\section*{Quantum capacitance shift of a resonator by a double dot}

\subsection*{Problem}

\textbf{Lecturer.} One electron sits in a Si/SiGe double dot, which we model with one orbital and valley state per dot. Its Hamiltonian in the left--right basis is
\begin{equation}
H_d=\frac{\varepsilon}{2}\,\sigma_z+t\,\sigma_x ,
\end{equation}
where $\varepsilon$ is the detuning and $t=50\,\mu\mathrm{eV}$ is the tunnelling matrix element. A lossless $LC$ resonator has the bare frequency $f_r=\omega_r/2\pi=4\,\mathrm{GHz}$ and an assumed impedance $Z=\sqrt{L/C}=2000\,\Omega$. Its voltage $V$ changes the detuning to $\varepsilon+e\beta V$, with $e>0$ and an assumed differential lever arm $\beta=0.2$. The double dot is in its ground state, and the resonator holds few photons.

For $\varepsilon=0$ and for $\varepsilon=100\,\mu\mathrm{eV}$, find

(a) the quantum capacitance $C_q$ and the frequency shift in the slow-resonator limit;

(b) the dispersive shift to second order in the coupling, with and without the counter-rotating term.

\subsection*{Solution}

\textbf{Student.} Why should an electron that hops between two dots count as a capacitor?

\textbf{Lecturer.} Because its ground-state energy depends nonlinearly on the voltage. The eigenvalues of $H_d$ are $\pm W/2$ with
\begin{equation}
W=\sqrt{\varepsilon^2+4t^2}.
\end{equation}
If $\hbar\omega_r\ll W$, the dot follows the voltage adiabatically and contributes the energy $E_g(V)=-W(\varepsilon+e\beta V)/2$. The induced charge is $-dE_g/dV$, and its derivative with respect to $V$ is the quantum capacitance:
\begin{equation}
C_q=-\frac{d^2E_g}{dV^2}\bigg|_{V=0}
=\frac{(e\beta)^2}{2}\,\frac{d^2W}{d\varepsilon^2}
=\frac{2(e\beta)^2t^2}{W^3}.
\end{equation}
The last step uses $d^2W/d\varepsilon^2=1/W-\varepsilon^2/W^3=4t^2/W^3$.

\textbf{Student.} I object to the sign. The dot adds $-\tfrac12C_qV^2$ to the energy. That looks like a smaller capacitance, so the frequency should rise.

\textbf{Lecturer.} Write the energy in the resonator's canonical variables, the charge $Q$ and the flux $\Phi$, with $V=Q/C$:
\begin{equation}
H=\frac{\Phi^2}{2L}+\frac{Q^2}{2C}\left(1-\frac{C_q}{C}\right)+\text{terms constant and linear in }Q .
\end{equation}
The coefficient of $Q^2$ is $1/(2C_{\mathrm{eff}})$. It has become smaller, so $C_{\mathrm{eff}}$ has become larger: $C_{\mathrm{eff}}=C+C_q$ to first order in $C_q/C$. The frequency falls:
\begin{equation}
\omega=\omega_r\sqrt{1-\frac{C_q}{C}}
\quad\Rightarrow\quad
\delta\omega_{\mathrm{slow}}=-\omega_r\,\frac{C_q}{2C}.
\end{equation}

\textbf{Student.} And the linear term? It does not vanish at $\varepsilon\neq0$.

\textbf{Lecturer.} It moves the equilibrium charge of the oscillator. For a quadratic energy, that leaves the frequency unchanged. Now the numbers. From $\omega_r=1/\sqrt{LC}$ and $Z=\sqrt{L/C}$,
\begin{equation}
C=\frac{1}{\omega_rZ}
=\frac{1}{2\pi\,(4\,\mathrm{GHz})(2000\,\Omega)}
=19.9\,\mathrm{fF}.
\end{equation}
At $\varepsilon=0$ we have $W=2t=100\,\mu\mathrm{eV}$, and the formula for $C_q$ reduces to
\begin{equation}
C_q=\frac{(e\beta)^2}{4t}
=\frac{(0.2\,e)^2}{4\,(50\,\mu\mathrm{eV})}
=0.0320\,\mathrm{fF}.
\end{equation}
The shift follows:
\begin{equation}
\frac{\delta\omega_{\mathrm{slow}}}{2\pi}
=-(4\,\mathrm{GHz})\,\frac{0.0320\,\mathrm{fF}}{2\,(19.9\,\mathrm{fF})}
=-3.22\,\mathrm{MHz}.
\end{equation}

\textbf{Student.} I would have done this with photons. The Jaynes--Cummings model gives a shift $-g^2/\Delta$, where $\hbar\Delta=W-\hbar\omega_r$. Surely that is the same thing.

\textbf{Lecturer.} Let us compute it. The voltage operator is $V=V_0(a+a^\dagger)$ with
\begin{equation}
V_0=\sqrt{\frac{\hbar\omega_r}{2C}}=8.16\,\mu\mathrm{V}.
\end{equation}
The coupling is $\tfrac12e\beta V_0\,\sigma_z(a+a^\dagger)$. In the eigenbasis, where $H_d=\tfrac12W\tau_z$, the operator becomes
\begin{equation}
\sigma_z=\frac{\varepsilon}{W}\,\tau_z-\frac{2t}{W}\,\tau_x .
\end{equation}
The $\tau_x$ part changes the state of the dot, with coupling strength
\begin{equation}
\hbar g=e\beta V_0\,\frac{t}{W},\qquad
\frac{g}{2\pi}=197\,\mathrm{MHz}\ \text{ at }\varepsilon=0 .
\end{equation}

\textbf{Student.} You have dropped the $\tau_z$ part.

\textbf{Lecturer.} Call its strength $\lambda=e\beta V_0\,\varepsilon/(2W)$. In second order it shifts the level with $n$ photons by
\begin{equation}
-\frac{\lambda^2(n+1)}{\hbar\omega_r}+\frac{\lambda^2n}{\hbar\omega_r}=-\frac{\lambda^2}{\hbar\omega_r},
\end{equation}
which does not depend on $n$. The spacing of the photon levels stays as it was. The $\tau_x$ part connects the ground state with $n$ photons to the excited state with $n-1$ or $n+1$ photons:
\begin{equation}
E_n^{(2)}=-\frac{(\hbar g)^2\,n}{W-\hbar\omega_r}-\frac{(\hbar g)^2\,(n+1)}{W+\hbar\omega_r}.
\end{equation}
The first term is the rotating one, the second the counter-rotating one. The frequency shift is the change of $E_n^{(2)}$ per added photon, divided by $\hbar$:
\begin{equation}
\delta\omega=-\hbar g^2\left[\frac{1}{W-\hbar\omega_r}+\frac{1}{W+\hbar\omega_r}\right]
=-\frac{2\hbar g^2\,W}{W^2-(\hbar\omega_r)^2}.
\end{equation}

\textbf{Student.} But the second process creates a photon and excites the dot at once. It is further from resonance, so I drop it.

\textbf{Lecturer.} Compare the denominators at $\varepsilon=0$. With $\hbar\omega_r=16.5\,\mu\mathrm{eV}$ they are $83.5\,\mu\mathrm{eV}$ and $117\,\mu\mathrm{eV}$. The second process has the larger denominator, yet it supplies a fraction $0.417$ of the total shift. In general, with $r=\hbar\omega_r/W$,
\begin{equation}
\frac{\delta\omega_{\mathrm{rot}}}{\delta\omega}=\frac{1+r}{2},
\end{equation}
which is below 1 for every $r<1$ and tends to one half for a slow resonator.

\textbf{Student.} Then which of the two agrees with your capacitor?

\textbf{Lecturer.} Insert $g$ and $V_0$ into the full shift:
\begin{equation}
\delta\omega=-\omega_r\,\frac{(e\beta)^2t^2}{C\,W^3}\,\frac{1}{1-r^2}
=-\omega_r\,\frac{C_q}{2C}\,\frac{1}{1-r^2}.
\end{equation}
For $r\to0$ this is the capacitive shift. The rotating term alone would give half of it in that limit.

\textbf{Student.} Our $r$ is not zero, though.

\textbf{Lecturer.} At $\varepsilon=0$ it is $r=0.165$, so the full second-order shift exceeds the slow-limit value by $2.8\,\%$. Perturbation theory also needs $\hbar g\ll W-\hbar\omega_r$; here the ratio is $0.0098$. The same formulas at the second detuning complete the answer.

\begin{center}
\begin{tabular}{lcc}
 & $\varepsilon=0$ & $\varepsilon=100\,\mu\mathrm{eV}$\\
\hline
$W$ ($\mu$eV) & 100 & 141\\
$C_q$ (fF) & 0.0320 & 0.0113\\
(a) slow-limit shift (MHz) & $-3.22$ & $-1.14$\\
(b) full second-order shift (MHz) & $-3.31$ & $-1.15$\\
(b) rotating term alone (MHz) & $-1.93$ & $-0.645$\\
\end{tabular}
\end{center}

\textbf{Student.} Why does detuning weaken the shift so much? The electron still feels the voltage.

\textbf{Lecturer.} It feels the voltage, but its charge moves less in response. At fixed $t$, $C_q$ is proportional to $W^{-3}$, and $W$ has grown by the factor $1.41$. The capacitance therefore falls by the factor $2.83$, and the slow-limit shift falls with it.

\textbf{Student.} So I may use the capacitor when $r^2\ll1$, and if I use photons instead, I keep both terms.

\textbf{Lecturer.} Yes, with the dot in its ground state and the coupling weak enough for second order. Under those premises the two calculations give the same shift as $r\to0$.

The frequency shift divided by its slow-limit value $\delta\omega_{\mathrm{slow}}$ is plotted against $r$, the only parameter on which this ratio depends; vertical lines mark our two detunings, $\varepsilon=0$ and $\varepsilon=100\,\mu\mathrm{eV}$. With both terms the curve starts at the capacitor's value and rises slowly above it, while the rotating term alone starts at one half and remains well below the full shift at both marked values.

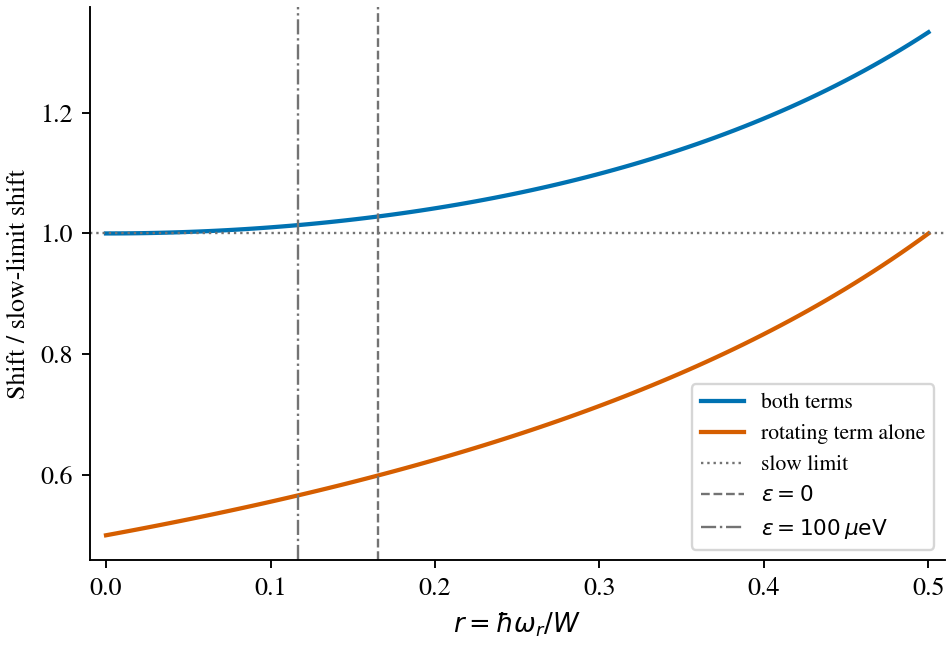

